# QM/polarisable MM/continuum: dipoles and surface charges must be solved together

A quantum-mechanical (QM) solute, a shell of polarisable molecular-mechanics (MM) waters and a surrounding dielectric continuum polarise one another. **The attempt in Section 2 is wrong:** it solves for the induced dipoles, then for the surface charges, and stops. Sections 3 to 6 expose the fault, mend it and give its size for Na⁺ with six waters.

## 1. Conventions and model

### Notation

Formulas are in Gaussian units, and all nuclei are fixed. The MM sites $\mathbf r_i$ carry isotropic polarisabilities and induced point dipoles, collected in the vector $\mu$. The continuum is represented by charges on elements of the cavity surface at $\mathbf s_k$, collected in $q$. All QM and MM charge lies inside the cavity. The QM density and the permanent MM charges are called the *fixed sources*.

- $E$ is the field of the fixed sources at the sites, omitting each molecule's own permanent charges. $V$ is the potential of all fixed sources at the surface elements. Neither contains an induced source.
- $\alpha$ is the diagonal matrix of polarisabilities. $T$ has blocks $T_{ij}=(3\hat{\mathbf r}_{ij}\hat{\mathbf r}_{ij}^{\mathsf T}-1)/r_{ij}^3$, with $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $T_{ii}=0$, so $T\mu$ is the field of the other induced dipoles. We write $K=\alpha^{-1}-T$.
- $X$ has blocks $X_{ki}=(\mathbf s_k-\mathbf r_i)^{\mathsf T}/|\mathbf s_k-\mathbf r_i|^3$, so $X\mu$ is the potential of the dipoles at the surface. By Coulomb's law the field of the surface charges at the sites is $-X^{\mathsf T}q$.
- $A$ is the symmetric, positive definite Coulomb matrix of the surface elements, so $Aq$ is their own potential at the surface.

The continuum follows the conductor-like model: $q$ is $f(\varepsilon)=(\varepsilon-1)/\varepsilon$ times the charge that would bring the surface to zero potential. We abbreviate

$$R=fX^{\mathsf T}A^{-1}X,\qquad W=fX^{\mathsf T}A^{-1}V,\qquad G_0=-\tfrac f2\,V\cdot A^{-1}V. \tag{1}$$

The *reaction-field tensor* $R$ gives the field $R\mu$ that the continuum returns to the sites in response to the dipoles. $W$ is the field it returns in response to the fixed sources. The quantity sought is $G_{\rm pol}$, the free energy of letting $\mu$ and $q$ respond at a given QM density.

### Na⁺ with six waters

The ion sits at the origin. Its QM density is taken as frozen, spherical and confined to radii smaller than the distance of the waters, so by Gauss's law it acts on them as a point charge $Q=+e$. The continuum has $\varepsilon$ = 78.

Six water sites lie at $\pm d$ on the Cartesian axes. The permanent charges of each are shrunk to a point dipole $p$ pointing away from the ion. The cavity is a sphere of radius $a$ centred on the ion, in the limit of a fine surface mesh. The assumed parameters are $d$ = 2.4 Å, $\alpha$ = 1.5 Å³, $p$ = 2.0 D and $a$ = 4.0 Å. All numbers below belong to this model.

The sources have octahedral symmetry, so we take the induced dipoles radial, with a common outward component $m$. A radial unit dipole produces a radial field $-3/(4\sqrt2\,d^3)$ at each of its four nearest neighbours and $-1/(4d^3)$ at the opposite site. Hence $K$ and $E$ reduce to the scalars

$$\kappa=\frac1\alpha+\frac{\lambda}{d^3},\qquad E_0=\frac{Q}{d^2}-\frac{\lambda p}{d^3},\qquad \lambda=\frac{3}{\sqrt2}+\frac14 .$$

By Kelvin's image construction, a unit charge at $\mathbf r'$ inside a grounded sphere induces surface charges whose potential at $\mathbf r$ is $-g$, where

$$g=\frac{a}{\sqrt{a^4-2a^2rr'\cos\gamma+r^2r'^2}}$$

and $\gamma$ is the angle between the two positions. A radial dipole corresponds to a derivative with respect to $r'$, so its radial reaction field is $f\,\partial_r\partial_{r'}g$. Summing at $r=r'=d$ over $\cos\gamma=1$, $-1$ and four times $0$ reduces $R$ to

$$\rho=\frac{f}{a^3}\left[\frac{1+t}{(1-t)^3}-\frac{1-t}{(1+t)^3}+\frac{4t(t^2-2)}{(1+t^2)^{5/2}}\right],\qquad t=\frac{d^2}{a^2}. \tag{2}$$

Since $g=1/a$ when either point is at the centre, the ion's reaction potential is uniform and exerts no field on the waters. Thus $W$ reduces to $\rho p$. A scalar product over the sites brings a factor 6, so

$$G_0=-\frac{fQ^2}{2a}-3\rho p^2 .$$

The parameters give $\kappa$ = 0.838 Å⁻³, $\rho$ = 0.0455 Å⁻³ and $G_0$ = -204.3 kJ/mol. The field $E_0$ corresponds to 14.7 V/nm.

## 2. The wrong attempt

**Step 1 (wrong).** Polarise the waters in the field of the fixed sources and of one another:

$$K\mu^0=E. \tag{W1}$$

**Step 2.** Let the continuum respond to everything inside the cavity, including these dipoles:

$$q^0=-fA^{-1}(V+X\mu^0). \tag{W2}$$

**Step 3.** Take the linear-response free energy as half the interaction of the induced sources with the fixed ones:

$$G_{\rm seq}=\tfrac12\,(q^0\cdot V-\mu^0\cdot E)=G_0-\tfrac12\,\mu^0\cdot(E+W). \tag{W3}$$

In the model this reads

$$m_0=\frac{E_0}{\kappa},\qquad G_{\rm seq}=G_0-\frac{3E_0(E_0+\rho p)}{\kappa}.$$

The **wrong answer** is $m_0$ = 0.586 D and $G_{\rm seq}$ = -265.8 kJ/mol.

## 3. The symptom

**The energy and the potential at the ion disagree.** The induced sources contribute $\varphi\,\delta Q$ to the reversible work of adding a charge $\delta Q$ to the ion, where $\varphi$ is their potential at the ion. A correct polarisation free energy must therefore satisfy $\partial G/\partial Q=\varphi$.

Each induced dipole contributes $-m_0/d^2$ at the centre, and the surface charges contribute $-fQ/a$. The attempt therefore gives

$$\varphi_{\rm seq}=-\frac{fQ}{a}-\frac{6m_0}{d^2}.$$

Differentiating its energy, with $\partial E_0/\partial Q=1/d^2$, gives instead

$$\frac{\partial G_{\rm seq}}{\partial Q}=\varphi_{\rm seq}-\frac{3\rho p}{\kappa d^2}. \tag{3}$$

The potential is -5.38 V and the derivative is -5.55 V. The potential that the attempt would pass to the QM Hamiltonian is thus not the derivative of the energy that it reports.

Two other checks pass and so miss the fault:

- **Total surface charge.** It equals $a$ times the potential of the surface charges at the centre. That makes it $-fQ$ for any value of $m$, right or wrong.
- **Energy in the reverse order.** Solving for the charges first gives $q'=-fA^{-1}V$ and then $\mu'=K^{-1}(E+W)$. The half-interaction formula yields $G_0-\tfrac12E\cdot K^{-1}(E+W)$, which equals (W3) because $K$ is symmetric.

The reversal does show in the dipoles, which change from 0.586 D to 0.694 D.

## 4. The faulty line

The fault is **(W1)**. A dipole responds to the total field at its site,

$$\mu=\alpha\,(E+T\mu-X^{\mathsf T}q),$$

and (W1) drops the last term. Once Step 2 has created the surface charges, the sites feel the additional field

$$b=-X^{\mathsf T}q^0=W+R\mu^0, \tag{4}$$

to which they have not responded. In the model its radial component is $b_0=\rho(p+m_0)$, which corresponds to 3.52 V/nm, or 24% of $E_0$.

Line (W2) is the correct response of the continuum to whichever dipoles it is given. Line (W3) inherits the fault: as the next section shows, the half-interaction formula is derived from both response equations holding at once.

## 5. The mended derivation

### One functional

Write the free energy of arbitrary trial values of $\mu$ and $q$:

$$\mathcal G(\mu,q)=\tfrac12\,\mu\cdot K\mu-\mu\cdot E+\frac{1}{2f}\,q\cdot Aq+q\cdot V+q\cdot X\mu. \tag{5}$$

The first term is the work of creating the dipoles plus their mutual interaction, and the second is their energy in the fixed field. The third and fourth are the corresponding terms for the surface charges. The last is the interaction between dipoles and surface charges, counted once.

Setting the gradients with respect to $\mu$ and $q$ to zero gives one symmetric system:

$$\boxed{\begin{pmatrix}\alpha^{-1}-T&X^{\mathsf T}\\ X&A/f(\varepsilon)\end{pmatrix}\begin{pmatrix}\mu\\ q\end{pmatrix}=\begin{pmatrix}E\\ -V\end{pmatrix}} \tag{6}$$

The first row is the total-field condition of Section 4, and the second is the conductor-like condition. The attempt amounts to deleting the block $X^{\mathsf T}$ while keeping $X$. The resulting matrix is not symmetric, so it cannot be the Hessian of a free energy in $\mu$ and $q$.

We assume that the matrix in (6) is positive definite, so that the solution is the unique minimum of $\mathcal G$. Call the matrix $M$, the unknown $x$ and the right-hand side $y$. Then $\mathcal G=\tfrac12x\cdot Mx-x\cdot y$, which at $Mx=y$ equals $-\tfrac12x\cdot y$:

$$\boxed{G_{\rm pol}=\tfrac12\,(q\cdot V-\mu\cdot E)} \tag{7}$$

Here $E$ and $V$ are still those of the fixed sources. The dipole–surface interaction enters through the values of $\mu$ and $q$, and adding it to (7) would count it twice.

### Eliminating the surface charges

The second row of (6) gives $q=-fA^{-1}(V+X\mu)$. Substituting this into the first row and into (7), and using (1), we obtain

$$\left[\alpha^{-1}-(T+R)\right]\mu=E+W, \tag{8}$$

$$G_{\rm pol}=G_0-\tfrac12\,\mu\cdot(E+W). \tag{9}$$

The continuum thus adds $W$ to the driving field and dresses $T$ with the reaction-field tensor. Unlike $T$, the tensor $R$ has diagonal blocks, through which each dipole feels its own reaction field. The matrix $K-R$ is the Schur complement of $A/f$ in $M$ and is therefore positive definite.

In the model, where $\kappa>\rho$,

$$m=\frac{E_0+\rho p}{\kappa-\rho},\qquad G_{\rm pol}=G_0-\frac{3(E_0+\rho p)^2}{\kappa-\rho}. \tag{10}$$

### Coupling to the QM density

Let the QM charge density change by $\delta n(\mathbf r)$. Because $\mathcal G$ is stationary, the resulting changes in $\mu$ and $q$ drop out at first order, leaving

$$\delta G_{\rm pol}=q\cdot\delta V-\mu\cdot\delta E=\int\varphi(\mathbf r)\,\delta n(\mathbf r)\,d^3r,$$

$$\varphi(\mathbf r)=\sum_k\frac{q_k}{|\mathbf r-\mathbf s_k|}+\sum_i\frac{\boldsymbol\mu_i\cdot(\mathbf r-\mathbf r_i)}{|\mathbf r-\mathbf r_i|^3}.$$

Each electron therefore gains the potential energy $-e\varphi(\mathbf r)$. When the density is allowed to relax, the QM equations with this term and the system (6) must hold together. For the frozen ion, differentiating (10) gives $\partial G_{\rm pol}/\partial Q=-fQ/a-6m/d^2=\varphi$, so the symptom is gone.

### Repeating the pass

Alternating between the two complete rows of (6) gives $K\mu^{j+1}=E+W+R\mu^j$. Each sweep multiplies the dipole error by $K^{-1}R$. Since $R$ is positive semidefinite and $K-R$ is positive definite, the eigenvalues of this matrix lie in $[0,1)$, and the sweeps converge to the solution of (8). In the model the factor is $\rho/\kappa$ = 0.0542.

## 6. The size of the error

Subtracting $(K-R)\mu^0$ from both sides of (8), and using (W1) and (4), gives

$$\mu-\mu^0=(K-R)^{-1}b .$$

The energy error has two parts. First, inserting (W1) and (W2) into (5) gives $\mathcal G(\mu^0,q^0)=G_{\rm seq}-\tfrac12\mu^0\cdot b$, so (W3) is not even the free energy of the attempt's own dipoles and charges. Second, with $q$ eliminated the functional is quadratic in $\mu$ with Hessian $K-R$, so $\mathcal G(\mu^0,q^0)$ lies above the minimum by $\tfrac12b\cdot(K-R)^{-1}b$. Together,

$$G_{\rm seq}-G_{\rm pol}=\tfrac12\,\mu^0\cdot b+\tfrac12\,b\cdot(K-R)^{-1}b=3m_0b_0+\frac{3b_0^2}{\kappa-\rho}, \tag{11}$$

where the last form is that of the model.

| Quantity | One pass (wrong) | Mutual solution |
|---|---|---|
| Induced dipole per water (D) | 0.586 | 0.734 |
| Potential $\varphi$ at the ion (V) | -5.38 | -5.85 |
| $\partial G/\partial Q$ (V) | -5.55 | -5.85 |
| Half-interaction formula (kJ/mol) | -265.8 | -281.4 |
| Functional $\mathcal G$ (kJ/mol) | -278.3 | -281.4 |

The single pass leaves the free energy **too high by 15.6 kJ/mol**, which is 5.5% of $|G_{\rm pol}|$. The first term of (11) contributes 12.4 kJ/mol and the second 3.1 kJ/mol. Evaluating the full functional after one pass therefore removes the larger part of the energy error, but leaves the dipoles as they were.

The dipoles are **too small by 20.2%**. By (W3) and (9), the same fraction is missing from their contribution to the free energy, $G_{\rm pol}-G_0$ = -77.1 kJ/mol. Two further sweeps reduce the dipole error to 0.059%.

The error depends on the cavity radius through $\rho$. The next table adds two further assumed radii, with the other parameters unchanged.

| $a$ (Å) | $\rho/\kappa$ | Mutual $m$ (D) | Dipole shortfall (%) | $G_{\rm seq}-G_{\rm pol}$ (kJ/mol) |
|---|---|---|---|---|
| 3.6 | 0.156 | 1.07 | 45.0 | 65.2 |
| 4.0 | 0.0542 | 0.734 | 20.2 | 15.6 |
| 5.0 | 0.00668 | 0.603 | 2.89 | 1.58 |

For small $t$ the bracket in (2) starts at $56t^3$, so $\rho\to56fd^6/a^9$. At fixed $d$ the error (11) of this octahedral model therefore falls as $a^{-9}$ for large cavities, and a comparison made in a large cavity understates the error in a tight one.

Compared with its large-cavity limit $168fd^6m_0(p+m_0)/a^9$, the one-pass error (11) is always greater, and the gap widens as the cavity tightens. The figure shows both against $a$ for $d$ = 2.4 Å, $\alpha$ = 1.5 Å³, $p$ = 2.0 D and $\varepsilon$ = 78, together with the second term of (11), which remains when the full functional is evaluated after one pass. That remainder falls as $a^{-18}$, so using the functional removes almost all of the energy error in a large cavity, but only about half of it at $a$ = 3.6 Å.

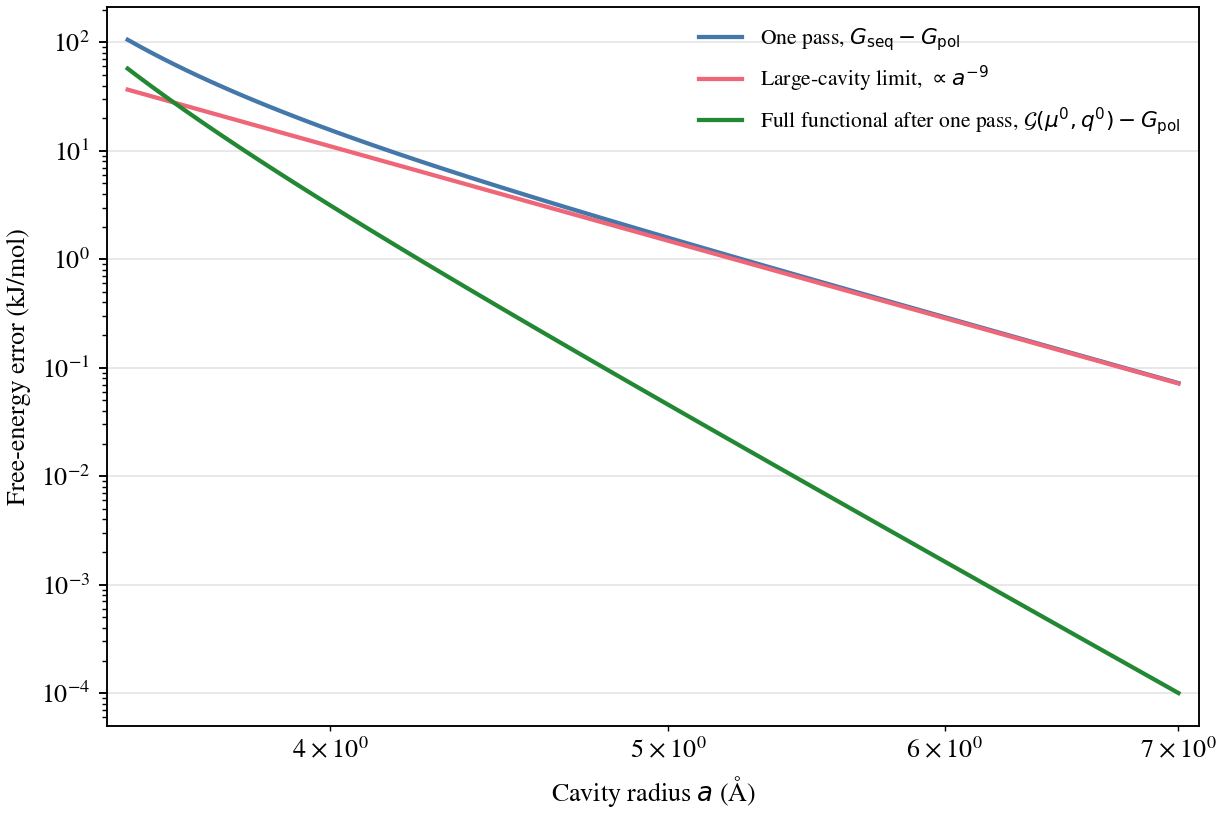

